## Problem: position matrix element at a nearly-free-electron gap

A model one-dimensional semiconductor channel has an assumed period $a$ = 0.5 nm. Its electrons have the free mass $m_e$ and move independently in the local potential $V\,(e^{iGx}+e^{-iGx})$, with $G=2\pi/a$ and an assumed coefficient $V$ = 0.6 eV. Near $k=G/2$, keep the plane waves $e^{ikx}$ and $e^{i(k-G)x}$ and drop all others. The lower band $v$ is filled, the upper band $c$ is empty.

Write $k=G/2+q$. Find

1. the interband element $X_{cv}=\langle\psi_{ck}|x|\psi_{vk}\rangle$ at $q=0$ and at $q$ = 0.5 nm⁻¹;
2. the vector $P_c|\partial_k u_{vk}\rangle$ at the second point, from a linear equation without a sum over empty states.

**Conventions.** $\psi_{nk}=e^{ikx}u_{nk}$, where $u_{nk}$ has period $a$ and $\langle u|u'\rangle=\frac1a\int_{\rm cell}u^*u'\,dx$. Hence $\langle\psi_{mk'}|\psi_{nk}\rangle=2\pi\,\delta(k-k')\,\delta_{mn}$ for $k,k'$ in one zone. The bands are nondegenerate at the $k$ considered, and $u_{nk}$ is chosen smooth in $k$.

## Solution, as comments on each step

**Comment 1: what the bracket with $x$ means.** The function $x\psi_{nk}$ is not a Bloch function, and its bracket with $\psi_{mk'}$ is a distribution in $k$. The product rule gives

$$x\,\psi_{nk}=-i\,\partial_k\psi_{nk}+i\,e^{ikx}\,\partial_k u_{nk}.$$

Project on $\psi_{mk'}$ with $m\neq n$. The first term yields $-i\,\partial_k\langle\psi_{mk'}|\psi_{nk}\rangle=0$. The second yields $2\pi\delta(k-k')\,i\langle u_{mk}|\partial_k u_{nk}\rangle$. The symbol $\langle\psi_{mk}|x|\psi_{nk}\rangle$ denotes the factor beside $2\pi\delta(k-k')$:

$$X_{mn}=i\,\langle u_{mk}|\partial_k u_{nk}\rangle,\qquad m\neq n.$$

For a filled band $n$, collecting all empty bands $m$ gives $P_c\,x|\psi_{nk}\rangle=e^{ikx}\,i\,P_c|\partial_k u_{nk}\rangle$. On the left $P_c$ acts on functions of the whole chain; on the right it is $\sum_c|u_{ck}\rangle\langle u_{ck}|$.

**Comment 2: where the velocity enters, and where $\hbar$ goes.** With $H_k=e^{-ikx}He^{ikx}$,

$$\partial_kH_k=e^{-ikx}\,i[H,x]\,e^{ikx}=\hbar\,e^{-ikx}\,v\,e^{ikx},\qquad v=\frac{i}{\hbar}[H,x].$$

In atomic units $\hbar=1$, and $\partial_kH_k$ is the velocity itself. In the units used here it is an energy times a length.

Differentiate $H_k|u_{nk}\rangle=\varepsilon_{nk}|u_{nk}\rangle$:

$$(H_k-\varepsilon_{nk})|\partial_ku_{nk}\rangle=-(\partial_kH_k-\partial_k\varepsilon_{nk})|u_{nk}\rangle.$$

Projection on $u_{mk}$ removes $\partial_k\varepsilon_{nk}$ by orthogonality, so

$$X_{mn}=-i\,\frac{\langle u_{mk}|\partial_kH_k|u_{nk}\rangle}{\varepsilon_{mk}-\varepsilon_{nk}}.$$

**Comment 3: why the linear equation needs no self-consistency.** Apply $P_c$, which commutes with $H_k$ and annihilates the filled state $u_{nk}$:

$$P_c(H_k-\varepsilon_{nk})P_c|\partial_ku_{nk}\rangle=-P_c(\partial_kH_k)|u_{nk}\rangle.$$

Here $k$ labels solutions of one fixed $H$. Changing it alters neither the density nor the potential, so the right side contains no induced potential.

**Comment 4: the two-wave matrices.** The retained periodic functions $1$ and $e^{-iGx}$ do not depend on $k$. Thus $\partial_k$ acts on their coefficients alone, and the steps of Comments 2 and 3 hold for the two-by-two matrix

$$H_k=\frac{\hbar^2}{2m_e}\left(\frac{G^2}{4}+q^2\right)\mathbb 1+\begin{pmatrix}Aq&V\\V&-Aq\end{pmatrix},\qquad A=\frac{\hbar^2G}{2m_e}.$$

The data give $G$ = 12.6 nm⁻¹ and $A$ = 0.479 eV nm.

Set $R=\sqrt{A^2q^2+V^2}$, $\cos\theta=Aq/R$ and $\sin\theta=V/R$. The eigenvectors are

$$u_c=\begin{pmatrix}\cos\frac\theta2\\ \sin\frac\theta2\end{pmatrix},\qquad u_v=\begin{pmatrix}-\sin\frac\theta2\\ \cos\frac\theta2\end{pmatrix},\qquad \varepsilon_c-\varepsilon_v=2R.$$

The part of $\partial_kH_k$ proportional to $\mathbb 1$ has no interband element. The rest, $A\,\mathrm{diag}(1,-1)$, gives $\langle u_c|\partial_kH_k|u_v\rangle=-AV/R$. Therefore

$$\boxed{X_{cv}=\frac{i\,A\,V}{2(A^2q^2+V^2)}}$$

**Comment 5: the numbers for part 1.**

| Quantity | $q=0$ | $q$ = 0.5 nm⁻¹ |
|---|---|---|
| $\varepsilon_c-\varepsilon_v=2R$ | 1.20 eV | 1.29 eV |
| $\lvert v_{cv}\rvert=AV/(\hbar R)$ | 7.27 × 10⁵ m/s | 6.76 × 10⁵ m/s |
| $\lvert X_{cv}\rvert$ | 0.399 nm | 0.344 nm |

At the boundary the result reads $|X_{cv}|=\hbar^2G/(2m_eE_g)$ with $V=E_g/2$: (eV nm²)(nm⁻¹)/eV = nm. The element falls to half this value at $|q|=V/A$ = 1.25 nm⁻¹.

The plot below shows $|X_{cv}|$ against $q$ at fixed $a$ = 0.5 nm, for $V$ = 0.6 eV and for half that coefficient. Halving $V$ doubles the peak at $q=0$ and halves its width.

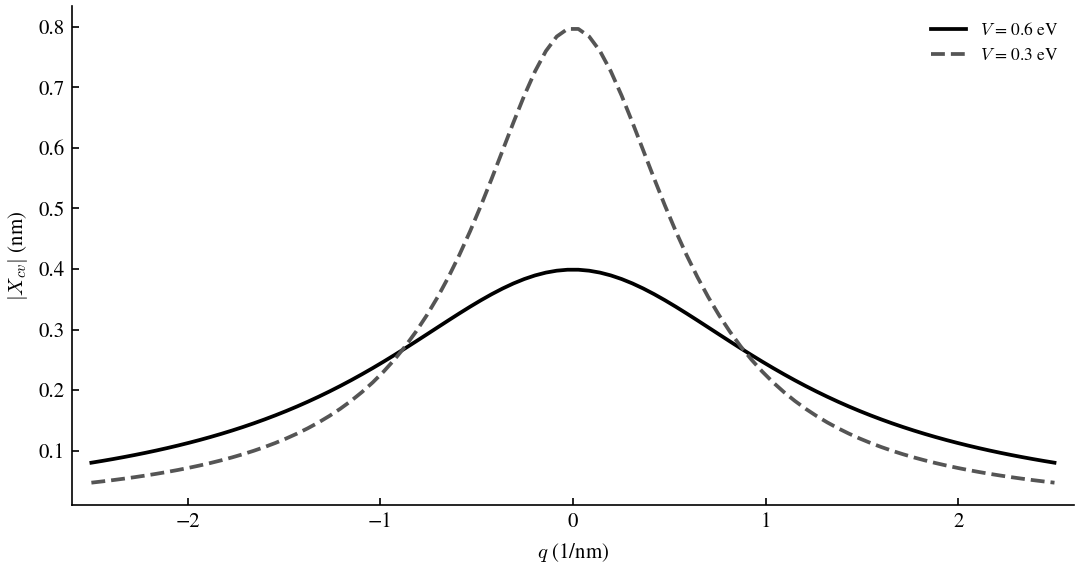

**Comment 6: solving a singular equation for part 2.** The matrix $H_k-\varepsilon_v$ annihilates $u_v$ and has no inverse. Add a shift $\sigma P_v$ with $P_v=|u_v\rangle\langle u_v|$ and $\sigma>0$:

$$(H_k-\varepsilon_v+\sigma P_v)|y\rangle=-P_c(\partial_kH_k)|u_v\rangle.$$

Acting with $P_v$ gives $\sigma P_v|y\rangle=0$. Hence $|y\rangle$ lies in the empty space, solves the equation of Comment 3, and does not depend on $\sigma$. In this model

$$|y\rangle=P_c|\partial_ku_v\rangle=\frac{AV}{2R^2}\begin{pmatrix}\cos\frac\theta2\\ \sin\frac\theta2\end{pmatrix}.$$

At $q$ = 0.5 nm⁻¹, solving the shifted equation with $\sigma$ = 1 eV gives the components 0.285 nm and 0.193 nm. Their norm is 0.344 nm, which equals $|X_{cv}|$ in the table.

**Comment 7: the phase that nobody fixed.** Replace $u_v$ by $e^{i\varphi(k)}u_v$. Its derivative gains $i\varphi'e^{i\varphi}u_v$, which $P_c$ removes. The element $X_{cv}$ then changes by a phase factor, and its modulus stays. The factor $i$ in the boxed formula belongs to the real eigenvectors of Comment 4.

The modulus also follows from overlaps, in which such phases cancel. With $P_c=1-P_v$ in the two-wave space,

$$|X_{cv}|=\lim_{\delta\to0}\frac1\delta\sqrt{1-|\langle u_{v,k-\delta/2}|u_{v,k+\delta/2}\rangle|^2}.$$

A step $\delta$ = 0.001 nm⁻¹ gives 0.344 nm at the second point.

**Comment 8: why an integral over one cell fails.** At $q=0$ the states are $\psi_c=\sqrt2\cos(Gx/2)$ and $\psi_v=-i\sqrt2\sin(Gx/2)$. Integrating $x$ between them over a cell that starts at $x_0$ gives

$$\frac1a\int_{x_0}^{x_0+a}\psi_c^*\,x\,\psi_v\,dx=\frac{i\cos(Gx_0)}{G}.$$

This depends on the arbitrary $x_0$ and does not contain $V$. Its modulus is at most $1/G$ = 0.0796 nm, so for these data no choice of cell reproduces the 0.399 nm found above. The derivative $i\langle u_c|\partial_ku_v\rangle$ is free of $x_0$, because its integrand is periodic.